How do I get the Stoner parameter of a Pd-like metal from its susceptibility and heat capacity, and with what error bars?

Question

I am working on an exercise about a model of palladium, a paramagnet close to ferromagnetism. The data were made for the exercise and are not measurements on real Pd.

The molar spin susceptibility (SI), extrapolated to zero temperature and zero field, is χ = 9.3 × 10⁻⁹ m³/mol, with a standard error of 3 × 10⁻¹⁰ m³/mol. The molar heat capacity C in zero field is:

T = 2 K: C/T = 5.9 mJ/(mol K²)
T = 3 K: C/T = 6.2 mJ/(mol K²)
T = 4 K: C/T = 7.1 mJ/(mol K²)
T = 5 K: C/T = 7.9 mJ/(mol K²)

Each C/T has a standard error of 0.1 mJ/(mol K²). All errors are independent, and the temperatures carry none.

I am to find the density of states n, the Stoner parameter I and the enhancement S = 1/(1 − In). The denominator worries me. If In is close to 1, errors of a few percent in I and n should ruin S. Can these data tell how close the metal is to ferromagnetism?

Answer

They can. The data fix S as a ratio of two measured quantities, and the errors of the inferred I and n are anticorrelated so that they largely cancel in the product In. To see this, first derive what the model predicts for χ and C, then invert the two relations.

1. The energy of a small moment

Take a rigid tight-binding band with N = N↑ + N↓ electrons per atom, N fixed. Let n be its density of states per spin and per atom at the Fermi energy E_F, and let the density of states be smooth there. The label ↑ means a moment along the field. With g = 2 and no orbital moment, the moment per atom is μ_B m, where m = N↑ − N↓.

Treat the interaction in mean field, with a constant I > 0 and an energy per atom

I N↑N↓ = I N²/4 − I m²/4.

An ↑ level is then shifted by I N↓ and a ↓ level by I N↑, so the exchange splitting is I m.

To create the moment at T = 0, move m/2 electrons per atom from the ↓ band to the ↑ band. Once an amount x has been moved, the ↑ band is filled to E_F + x/n and the ↓ band to E_F − x/n, to first order in x and without the exchange shifts. The next dx costs (2x/n) dx of band energy. Integrating from 0 to m/2 gives m²/(4n).

In a field B, the energy per atom relative to m = 0 is therefore, to second order in m,

E(m) = m²/(4n) − I m²/4 − μ_B B m.   (1)

At B = 0 the curvature is (1 − In)/(2n). The unpolarised state is a local minimum for In < 1 and is unstable against a spontaneous moment for

In > 1.

This is the Stoner criterion. For In < 1, setting dE/dm = 0 gives m = 2μ_B B n/(1 − In). The molar susceptibility μ₀N_A μ_B m/B is then

χ = χ₀/(1 − In) = Sχ₀,   χ₀ = 2μ₀N_A μ_B² n.   (2)

Here χ₀ is the Pauli susceptibility of the same band without interaction.

2. The heat capacity

Equation (2) contains two unknowns, so a second relation is needed. In the paramagnet at B = 0, m vanishes and the interaction energy is the constant I N²/4, which adds nothing to the heat capacity. Take k_B T small compared with the energy scale on which the density of states varies. The Sommerfeld expansion for the two spin bands then gives an electronic term γT, with

γ = (2π²/3) N_A k_B² n.   (3)

For the lattice take Debye's low-temperature law βT³, so that C/T = γ + βT².

3. The inversion

Fit a straight line to y = C/T against u = T². With sums over the four points and D = 4Σu² − (Σu)², the least-squares intercept is

γ = Σ wᵢyᵢ,   wᵢ = (Σu² − uᵢΣu)/D.

The yᵢ are independent and share one standard error σ_y, so the variance of γ is σ_y² Σwᵢ² = σ_y² Σu²/D. Your data give

γ = 5.44 ± 0.10 mJ/(mol K²),

with a slope β = 0.099 mJ/(mol K⁴). The squared residuals, in units of σ_y², sum to 2.7 for two degrees of freedom.

Now solve (2) and (3) for the parameters:

n = 3γ/(2π²N_A k_B²),
S = χ/χ₀ = π²k_B² χ/(3μ₀μ_B² γ),
I = 1/n − 2μ₀N_A μ_B²/χ = (1 − 1/S)/n.   (4)

The results are n = 1.154 per eV, spin and atom, χ₀ = 9.37 × 10⁻¹⁰ m³/mol, S = 9.92 and I = 0.779 eV.

Since In = 1 − χ₀/χ, any positive χ returns In < 1. The inversion thus measures the distance from the instability, with paramagnetism as a premise.

4. How the errors carry through

Let a = δγ/γ and b = δχ/χ be the relative errors of the two inputs. They are independent, with standard deviations s_γ = 1.8 % and s_χ = 3.2 %. All propagation below is to first order in a and b.

In the expression for I in (4), the first term is 1/n and changes by −a/n. The subtracted term equals 1/(nS) and changes by −b/(nS). Dividing δI = (b − Sa)/(nS) by I = (S − 1)/(nS), and differentiating the other relations in the same way, gives

δn/n = a,
δS/S = b − a,
δI/I = (b − Sa)/(S − 1),
δ(In) = (b − a)/S.   (5)

Independent errors add in quadrature, so the relative standard errors are

s_n = s_γ = 1.8 %,
s_S = √(s_γ² + s_χ²) = 3.7 %,
s_I = √(S²s_γ² + s_χ²)/(S − 1) = 2.1 %.

The error of χ enters I divided by S − 1. As a result, the heat capacity supplies 97 % of the variance of I, whereas the susceptibility supplies 76 % of the variance of S. To improve I, remeasure C; to improve S, start with χ.

5. What became of the dangerous denominator

Differentiating S = 1/(1 − In) gives

δS/S = (S − 1)(δI/I + δn/n).   (6)

This is the amplification you expected. If you insert s_I and s_n as though they were independent, you get an error in S of 25 %.

They are not independent, because both contain a. By (5), the covariance of δn/n and δI/I is −S s_γ²/(S − 1), so their correlation coefficient is

ρ = −S s_γ/√(S²s_γ² + s_χ²) = -0.984.

An overestimate of γ raises n and lowers I by nearly the same fraction. Indeed (5) gives δI/I + δn/n = (b − a)/(S − 1), and the factor S − 1 cancels in (6). In terms of variances,

s_S² = (S − 1)²(s_I² + s_n² + 2ρ s_I s_n) = s_γ² + s_χ²,

which restores the 3.7 % found above. So report ρ together with I and n.

The plot below shows the relative standard errors of S and I as functions of the enhancement S, with s_γ = 1.8 % and s_χ = 3.2 % held fixed. If the correlation of I and n is ignored, the apparent error of S grows almost linearly and reaches 25 % at the model metal, whereas the correct error stays at 3.7 % for every S. The error of I even falls as the instability is approached, tending to s_γ.

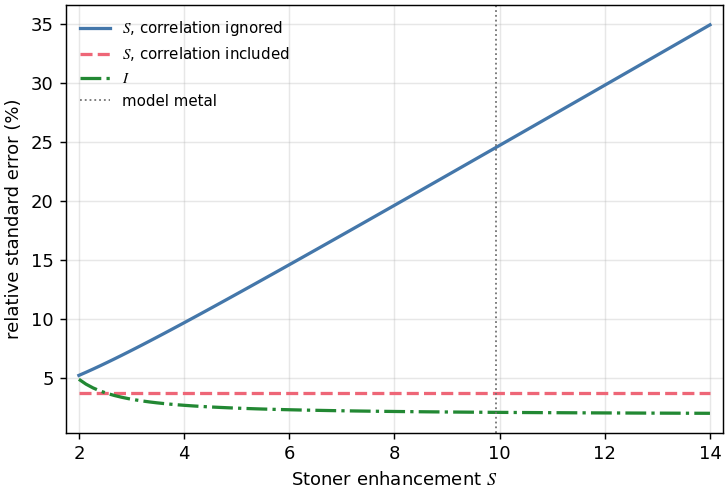

Your worry does apply if I and n come from independent sources. With equal relative errors, each would have to be known to s_S/[√2 (S − 1)] = 0.29 % to predict S as well as these data determine it.

6. A systematic error in γ

Suppose the measured linear coefficient were 1 + λ times the band value (3), with (2) unchanged. The correct parameters would then be

n′ = n/(1 + λ),   S′ = (1 + λ)S,   I′ = I + λ/n.

These reproduce the same χ and the same C, so the data cannot determine λ. An assumed λ = 0.2 gives S′ = 11.9 and I′ = 0.95 eV, a shift in I of 11 standard errors. The error bars of section 4 therefore rest on the premise λ = 0, which is equation (3).

7. Result for the model metal

n = 1.15 ± 0.02 per eV, spin and atom
I = 0.779 ± 0.016 eV, with ρ = -0.984
S = 9.9 ± 0.4
In = 0.899 ± 0.004

At fixed I, the threshold In = 1 is reached when n rises by the fraction 1/(In) − 1 = 1/(S − 1), whose standard error is S s_S/(S − 1)². The model metal becomes unstable to ferromagnetism if its density of states at E_F increases by (11.2 ± 0.5) %.